# Gauss–Bonnet deconvolution for convex bodies

At each **Predict** box, work out an answer before reading on.

## 1. Premises and conventions

The particles are rigid convex bodies whose surfaces are piecewise smooth and have a continuous outward unit normal $\mathbf n$. They cannot overlap and do not otherwise interact. The Mayer function $f$ of two bodies $a$ and $b$ is therefore $-1$ if they overlap and $0$ if they do not.

The principal curvatures $k_1,k_2$ are counted positive on a sphere. Their directions form a right-handed orthonormal frame $(\mathbf e_1,\mathbf e_2,\mathbf n)$. The Gaussian curvature, mean curvature and curvature anisotropy are

$$K=k_1k_2,\qquad H=\frac{k_1+k_2}{2},\qquad \Delta=\frac{k_1-k_2}{2}.$$

A body has volume $v$, surface area $s$ and mean radius of curvature $\bar R=\frac1{4\pi}\oint H\,dA$.

At fixed orientations the excluded volume is an integral over the relative position. The second virial coefficient of the isotropic fluid is half its average over uniformly distributed orientations:

$$V_{\rm ex}=-\int f\,d^3r_{ab},\qquad B_2=\tfrac12\langle V_{\rm ex}\rangle .$$

To *deconvolve* $f$ is to write it as a sum of spatial integrals of products, with one factor belonging to $a$ and the other to $b$.

## 2. Counting an overlap with curvature

> **Predict.** The overlap of two convex bodies changes shape as they move. Which surface integral keeps the same value for as long as the overlap exists?

The intersection of two convex bodies is convex, so its surface has the topology of a sphere and Euler characteristic $\chi=2$. Its total curvature is then $4\pi$, provided the edges are counted.

This surface consists of $\Sigma_a$, the part of the surface of $a$ inside $b$, and $\Sigma_b$, the part of the surface of $b$ inside $a$. They meet along a set $C$ of closed curves. We leave out placements in which the two surfaces are tangent somewhere; by Sard's theorem these fill zero volume in $\mathbf r_{ab}$.

The Gauss–Bonnet theorem for each part reads

$$\int_{\Sigma}K\,dA+\oint_C\kappa_g\,d\ell=2\pi\chi(\Sigma),$$

where $\ell$ is arc length and the geodesic curvature $\kappa_g$ is positive where $C$ bends towards the interior of $\Sigma$. Closed curves have $\chi=0$, so $\chi(\Sigma_a)+\chi(\Sigma_b)=2$. Adding the two equations gives

$$-4\pi f=\int_{\Sigma_a}K_a\,dA+\int_{\Sigma_b}K_b\,dA+\oint_C(\kappa_g^a+\kappa_g^b)\,d\ell. \tag{1}$$

For separated bodies all three domains are empty and both sides vanish, so (1) covers that case too.

## 3. The edge term

On $C$ define the crossing angle by $\cos\phi=\mathbf n_a\cdot\mathbf n_b$, with $0<\phi<\pi$. The unit tangent is $\mathbf t=\mathbf n_a\times\mathbf n_b/\sin\phi$.

> **Predict.** The curve $C$ lies on both surfaces. Can its geodesic curvatures be found from the normal curvatures $\kappa_a$ and $\kappa_b$ of the surfaces along $\mathbf t$?

They can. The curvature vector $\mathbf t'=d\mathbf t/d\ell$ is perpendicular to $\mathbf t$, so it is fixed by its two projections

$$\mathbf t'\cdot\mathbf n_a=-\kappa_a,\qquad \mathbf t'\cdot\mathbf n_b=-\kappa_b .$$

The unit vector tangent to the surface of $a$, perpendicular to $C$ and pointing into $b$ is

$$\boldsymbol\nu_a=\frac{\mathbf n_a\cos\phi-\mathbf n_b}{\sin\phi}.$$

Its sign is confirmed by $\boldsymbol\nu_a\cdot\mathbf n_b=-\sin\phi<0$. Hence $\kappa_g^a=\mathbf t'\cdot\boldsymbol\nu_a=(\kappa_b-\kappa_a\cos\phi)/\sin\phi$. Adding the same expression with the labels exchanged yields

$$\kappa_g^a+\kappa_g^b=(\kappa_a+\kappa_b)\,\frac{1-\cos\phi}{\sin\phi}. \tag{2}$$

The curvature $\kappa_a$ still depends on body $b$ through the direction of $\mathbf t$. To display this dependence, write $\mathbf n_b$ in the principal frame of $a$, with azimuth $\alpha$:

$$\mathbf n_b=\sin\phi\,(\mathbf e_1\cos\alpha+\mathbf e_2\sin\alpha)+\mathbf n_a\cos\phi .$$

Then $\mathbf t=-\mathbf e_1\sin\alpha+\mathbf e_2\cos\alpha$, and Euler's formula for the normal curvature gives

$$\kappa_a=k_1\sin^2\alpha+k_2\cos^2\alpha=H_a-\Delta_a\cos2\alpha .$$

Now use $(\mathbf n_b\cdot\mathbf e_1)^2-(\mathbf n_b\cdot\mathbf e_2)^2=\sin^2\phi\cos2\alpha$ and $1-\cos\phi=\sin^2\phi/(1+\cos\phi)$:

$$\kappa_a(1-\cos\phi)=H_a(1-\mathbf n_a\cdot\mathbf n_b)-\Delta_a\frac{(\mathbf n_b\cdot\mathbf e_1)^2-(\mathbf n_b\cdot\mathbf e_2)^2}{1+\mathbf n_a\cdot\mathbf n_b}. \tag{3}$$

## 4. The weight functions

Let $\Theta(\mathbf r)$ be 1 inside a body and 0 outside. Let $\delta(\mathbf r)$ be its surface delta function, defined by $\int g\,\delta\,d^3r=\oint g\,dA$ for any continuous $g$. The first integral in (1) is then $\int K_a\delta_a\Theta_b\,d^3r$.

> **Predict.** The product $\delta_a\delta_b$ is concentrated on $C$. What factor appears when its volume integral is reduced to a line integral?

Two thin layers of thicknesses $\epsilon_a$ and $\epsilon_b$ that cross at angle $\phi$ share a parallelogram of area $\epsilon_a\epsilon_b/\sin\phi$. Therefore

$$\int g\,\delta_a\delta_b\,d^3r=\oint_C\frac{g}{\sin\phi}\,d\ell ,$$

which absorbs the denominator of (2). The terms of (1) and (3) now define four scalar weights,

$$w_3=\Theta,\qquad w_2=\delta,\qquad w_1=\frac{H\delta}{4\pi},\qquad w_0=\frac{K\delta}{4\pi},$$

two vector weights, $\mathbf w_2=\mathbf n\,w_2$ and $\mathbf w_1=\mathbf n\,w_1$, and two tensor weights built from dyadic products,

$$\mathsf T_1=\frac{\Delta\,\delta}{4\pi}(\mathbf e_1\mathbf e_1-\mathbf e_2\mathbf e_2),\qquad \mathsf T_2=\mathbf n\mathbf n\,\delta .$$

Inserting (2) and (3) into (1) gives the identity

$$-f=\int d^3r\left[w_0^aw_3^b+w_1^aw_2^b-\mathbf w_1^a\cdot\mathbf w_2^b-\frac{\operatorname{tr}(\mathsf T_1^a\mathsf T_2^b)}{1+\mathbf n_a\cdot\mathbf n_b}\right]+(a\leftrightarrow b). \tag{4}$$

The first three terms are products of one-body factors. The fourth vanishes for spheres, where $\Delta=0$, but for other shapes its denominator couples the two normals. We make it a product by the approximation

$$\frac{1}{1+\mathbf n_a\cdot\mathbf n_b}\;\longrightarrow\;\zeta , \tag{5}$$

with a constant $\zeta$ to be chosen.

As a further premise, we truncate the excess free energy at second order in the one-body density $\rho(a)$, where $a$ stands for position and orientation:

$$\frac{F_{\rm ex}}{k_BT}=-\frac12\iint\rho(a)\rho(b)\,f\,da\,db .$$

Define weighted densities $\rho_i(\mathbf r)=\int\rho(a)\,w_i^a(\mathbf r)\,da$, and likewise $\boldsymbol\rho_i$ from $\mathbf w_i$ and $\mathsf N_i$ from $\mathsf T_i$. The exchange term in (4) cancels the factor $\frac12$, and (5) leads to the functional

$$\frac{F_{\rm ex}}{k_BT}=\int d^3r\left[\rho_0\rho_3+\rho_1\rho_2-\boldsymbol\rho_1\cdot\boldsymbol\rho_2-\zeta\operatorname{tr}(\mathsf N_1\mathsf N_2)\right]. \tag{6}$$

## 5. The isotropic second virial coefficient

> **Predict.** Which terms of (4) survive integration over the relative position and averaging over orientations? Will the answer depend on $\zeta$?

Integrating over both $\mathbf r$ and $\mathbf r_{ab}$ lets the points on the two bodies vary independently, so each product becomes a product of integrals. The weights $w_3,w_2,w_1,w_0$ integrate to $v,s,\bar R,1$, the last by Gauss–Bonnet for a closed surface. The vector term drops out because $\oint\mathbf n\,dA=\mathbf 0$ by the divergence theorem. Thus

$$V_{\rm ex}=v_a+v_b+\bar R_as_b+\bar R_bs_a-A_{ab}-A_{ba}, \tag{7}$$

$$A_{ab}=\frac1{4\pi}\oint dA_a\oint dA_b\;\Delta_a\,(1-\cos\phi)\cos2\alpha .$$

Here the anisotropy term of (3) has been written in angles, which shows that it stays bounded as $\phi\to\pi$.

When $b$ takes all orientations with equal probability, the normal of each of its surface elements covers the unit sphere uniformly. The azimuth $\alpha$ is then uniform at each $\phi$, and $\cos2\alpha$ averages to zero. Hence $\langle A_{ab}\rangle=0$, and by symmetry $\langle A_{ba}\rangle=0$. For identical bodies,

$$\boxed{B_2=v+\bar R\,s} \tag{8}$$

This result is exact under the premises of Section 1, since (5) was not used. Approximation (5) replaces $1-\cos\phi$ by $\zeta\sin^2\phi$ and leaves $\cos2\alpha$ in place, so it reproduces (8) for every $\zeta$. The isotropic $B_2$ therefore cannot fix $\zeta$, and we turn to the angular dependence of $V_{\rm ex}$.

## 6. Rods with the full anisotropy term

Take spherocylinders: cylinders of length $L$ and diameter $D$, closed by two hemispheres. On the side $H=\Delta=1/D$, with $\mathbf e_1$ circumferential and $\mathbf e_2$ along the unit axis $\mathbf u$. On the caps $H=2/D$ and $\Delta=0$. It follows that

$$v=\frac{\pi D^2L}{4}+\frac{\pi D^3}{6},\qquad s=\pi D(L+D),\qquad \bar R=\frac L4+\frac D2 .$$

Equation (8) becomes

$$B_2=qB_0,\qquad B_0=\frac{\pi DL^2}{4},\qquad q=1+\frac{4D}{L}+\frac{8D^2}{3L^2}. \tag{9}$$

The Onsager limit is $L/D\to\infty$, where $q\to1$.

> **Predict.** Let $\gamma\in[0,\pi]$ be the angle between the two axes. Is $A_{ab}$ positive or negative for parallel rods?

Fix a surface element of $b$ and put $z=\mathbf n_b\cdot\mathbf u_a$ and $p=\sqrt{1-z^2}$. Let $\theta$ be the angle around rod $a$, measured from the projection of $\mathbf n_b$. The fraction in (3) is then

$$\frac{p^2\sin^2\theta-z^2}{1+p\cos\theta}=1-p\cos\theta-\frac{2z^2}{1+p\cos\theta}.$$

Since $\int_0^{2\pi}d\theta/(1+p\cos\theta)=2\pi/|z|$ for $z\ne0$, its integral over $\theta$ is $2\pi(1-2|z|)$. With $dA_a=\frac12LD\,d\theta$,

$$A_{ab}=\frac L4\oint(1-2|z|)\,dA_b .$$

On the two caps of $b$ together, $z$ is uniform on $[-1,1]$. The mean of $|z|$ is $\frac12$, and the caps contribute nothing. On the side of $b$, $z=\sin\gamma\cos\theta_b$ with $\theta_b$ uniform, so the mean of $|z|$ is $(2/\pi)\sin\gamma$. Therefore

$$A_{ab}=A_{ba}=B_0\left(1-\frac4\pi\sin\gamma\right),$$

which is positive for parallel rods: alignment lowers the excluded volume. Substitution in (7) gives

$$V_{\rm ex}=2B_2-2B_0+\frac8\pi B_0\sin\gamma=2DL^2\sin\gamma+2\pi D^2L+\frac{4\pi}{3}D^3. \tag{10}$$

Elementary geometry confirms (10). The excluded region contains the points within a distance $D$ of a rhombus of side $L$ and angle $\gamma$. It consists of a slab of thickness $2D$, four half-cylinders and four wedges that make up one sphere, and these are the three terms on the right.

## 7. Rods with the constant ζ

> **Predict.** After (5), each axis enters through a tensor of second rank. Which function of $\gamma$ can the trace produce?

Define the traceless tensor $\mathsf Q=\frac12(3\mathbf u\mathbf u-\mathsf 1)$. On the side, $\mathbf n\mathbf n$ and $\mathbf e_1\mathbf e_1$ both average to $\frac12(\mathsf 1-\mathbf u\mathbf u)=\frac13(\mathsf 1-\mathsf Q)$. On the caps $\mathbf n\mathbf n$ averages to $\frac13\mathsf 1$. Thus

$$\int\mathsf T_1\,d^3r=-\frac L4\,\mathsf Q,\qquad \int\mathsf T_2\,d^3r=\frac s3\,\mathsf 1-\frac{\pi DL}{3}\,\mathsf Q .$$

With the Legendre polynomial $P_2(x)=\frac12(3x^2-1)$, one has $\operatorname{tr}(\mathsf Q_a\mathsf Q_b)=\frac32P_2(\cos\gamma)$. Each of $A_{ab}$ and $A_{ba}$ is therefore replaced by $\frac12\zeta B_0P_2(\cos\gamma)$, and

$$V_\zeta=2B_2-\zeta B_0P_2(\cos\gamma). \tag{11}$$

We choose $\zeta$ to minimise the isotropic mean of $(V_{\rm ex}-V_\zeta)^2$. By the orthogonality of the Legendre polynomials, this means matching the $P_2$ coefficients of (10) and (11). With $x=\cos\gamma$, the $P_2$ coefficient of $\sin\gamma$ is

$$\frac52\int_{-1}^1\sqrt{1-x^2}\,P_2(x)\,dx=\frac52\left(\frac{3\pi}{16}-\frac\pi4\right)=-\frac{5\pi}{32}.$$

The $P_2$ coefficient of (10) is then $(8B_0/\pi)(-5\pi/32)=-\frac54B_0$, so

$$\boxed{\zeta=\tfrac54} \tag{12}$$

The common factor $B_0$ has cancelled. Result (12) thus holds for spherocylinders of any $L/D>0$, including the Onsager limit. For parallel rods the remaining difference is $V_\zeta-V_{\rm ex}=\frac34B_0$.

## 8. When does a nematic phase exist?

Consider a homogeneous fluid of $N$ rods at number density $\rho$, and put $c=\rho B_0$. Let the orientation distribution $\psi$ be normalised by $\langle\psi\rangle=1$, with brackets still denoting the uniform average. We take $\psi$ to be symmetric about a director, and $x$ now denotes the cosine of the angle between a rod and that director. Define

$$S=\langle\psi P_2(x)\rangle,\qquad \sigma=\langle\psi\ln\psi\rangle .$$

By the addition theorem, the mean of $P_2(\cos\gamma)$ over two independent rods is $S^2$. Functional (6) gives an excess free energy per rod of $\frac12\rho k_BT$ times the mean of $V_\zeta$. Adding the ideal-gas term, we find up to a constant

$$\frac{F}{Nk_BT}=\ln c-1+\sigma+c\left(q-\frac\zeta2S^2\right). \tag{13}$$

> **Predict.** Set $\zeta=0$. Can compression make the rods align?

It cannot. The inequality $\psi\ln\psi\ge\psi-1$ gives $\sigma\ge0$, with equality for $\psi=1$. Since $\sigma$ is strictly convex in $\psi$, it has no other local minimum. At $\zeta=0$ no other term of (13) depends on $\psi$, so **no nematic is stable at any density**.

This conclusion extends beyond second order. In a homogeneous fluid $(\rho_0,\rho_1,\rho_2,\rho_3)=\rho\,(1,\bar R,s,v)$ and the vector densities vanish, whatever $\psi$ is. Any excess free energy built from these quantities alone is independent of the alignment.

For $\zeta>0$, try $\psi=1+\epsilon P_2(x)$. Since $\langle P_2^2\rangle=\frac15$, one finds $S=\epsilon/5$ and, to second order, $\sigma=\epsilon^2/10$. Expression (13) changes by

$$\frac{\epsilon^2}{10}\left(1-\frac{\zeta c}{5}\right).$$

The isotropic state is therefore unstable above

$$c^*=\frac5\zeta ,$$

which equals 4 for $\zeta=\frac54$. The full excluded volume (10) destabilises this mode at the same concentration, because its higher Legendre components are orthogonal to the perturbation.

> **Predict.** What form does $\psi$ take when (13) is stationary at fixed $c$?

Varying (13) subject to $\langle\psi\rangle=1$ gives $\ln\psi=\zeta cS\,P_2(x)+\text{const}$. With $h=\zeta cS$,

$$\psi=\frac{e^{hP_2(x)}}{Z},\qquad Z=\int_0^1e^{hP_2(x)}dx=e^{-h/2}\,{}_1F_1\!\left(\tfrac12;\tfrac32;\tfrac{3h}2\right),$$

where ${}_1F_1$ is the confluent hypergeometric function. Each $h>0$ labels one stationary nematic state:

$$S=\frac{d\ln Z}{dh},\qquad \sigma=hS-\ln Z,\qquad c=\frac{h}{\zeta S}. \tag{14}$$

Because $F$ is stationary in $\psi$, the pressure $P$ and chemical potential $\mu$ follow by differentiating at fixed $\psi$:

$$\frac{PB_0}{k_BT}=c+c^2\left(q-\frac\zeta2S^2\right),\qquad \frac{\mu}{k_BT}=\ln c+\sigma+2c\left(q-\frac\zeta2S^2\right). \tag{15}$$

The isotropic phase has $S=\sigma=0$. For a given $h$, equality of the pressures is a quadratic equation for the isotropic concentration $c_I$. Equality of the chemical potentials then fixes $h$, and (14) gives the nematic concentration $c_N$.

## 9. Illustration: a model of boehmite rods

Model boehmite rods as hard spherocylinders in a structureless solvent, with $L/D$ = 20 and an assumed diameter $D$ = 10 nm. All the following numbers belong to this model.

The cylinder length is $L$ = 200 nm. The geometric measures are $v$ = 1.62 × 10⁴ nm³, $s$ = 6600 nm² and $\bar R$ = 55 nm. Equation (8) gives

$B_2$ = 3.79 × 10⁵ nm³,

which is 23.4 times the particle volume and $q$ = 1.207 times the Onsager value $B_0$.

> **Predict.** Does $\zeta=\frac54$ describe parallel or perpendicular rods better?

Equations (10) and (11) give these excluded volumes in units of $B_0$:

| Axes | Full result | $\zeta=\frac54$ | $\zeta=0$ |
|---|---|---|---|
| Parallel | 0.413 | 1.16 | 2.41 |
| Perpendicular | 2.96 | 3.04 | 2.41 |

Perpendicular rods are described better. Their excluded volume is overestimated by 2.7 percent, while that of parallel rods is too large by a factor of 2.81.

The curve for $\zeta=\frac54$ follows the broad maximum of the full excluded volume but rounds off the sharp minima at parallel alignment, while $\zeta=0$ loses the angular dependence altogether. The figure shows (10) and (11) against the angle $\gamma$ between the axes, for $L/D$ = 20. All three have the same isotropic mean, $2B_2/B_0$ = 2.41, which is why $B_2$ cannot distinguish them.

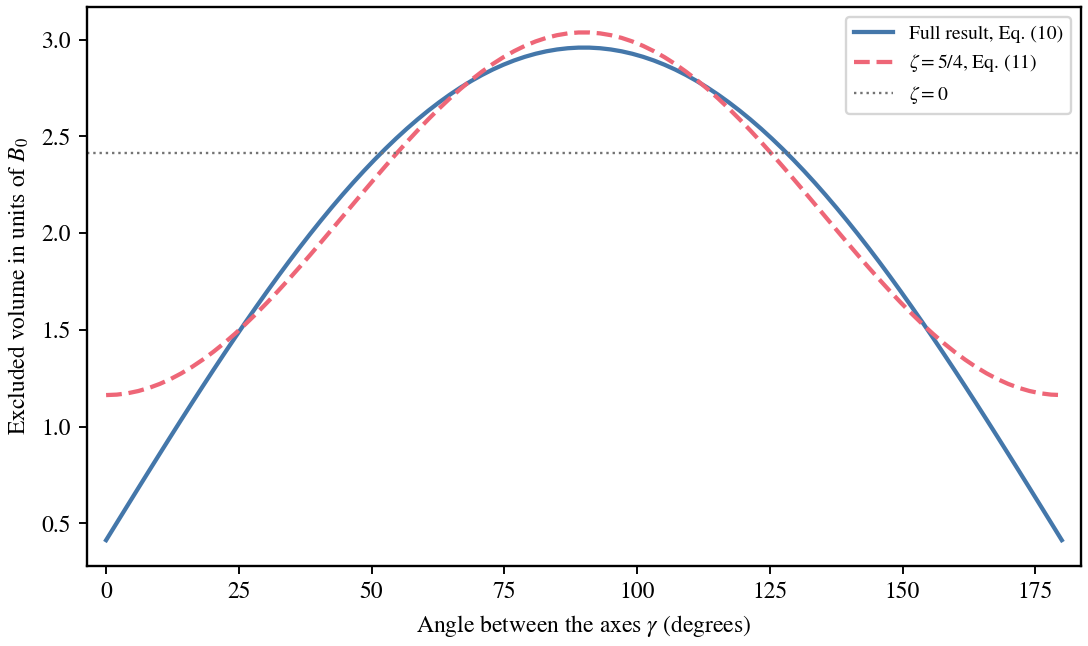

Solving (14) and (15) with $\zeta=\frac54$ gives the coexisting phases of the second-order functional (6):

| Shape | $h$ | $c_I$ | $c_N$ | $S$ |
|---|---|---|---|---|
| $L/D$ = 20 | 2.59 | 3.53 | 3.80 | 0.545 |
| Onsager limit | 2.78 | 3.50 | 3.87 | 0.574 |

In both cases $c_I<c_N<c^*$, so the nematic appears with a finite jump in $S$ before the isotropic state becomes unstable.

The volume fraction is $\eta=\rho v=cv/B_0$, which depends on the shape but not on the assumed diameter. For $L/D$ = 20 and $\zeta=\frac54$, an isotropic phase at $\eta$ = 0.182 coexists with a nematic at $\eta$ = 0.197, and the isotropic state becomes unstable at $\eta$ = 0.207. With $\zeta=0$ the same model has the same $B_2$, but its homogeneous fluid stays isotropic at every concentration.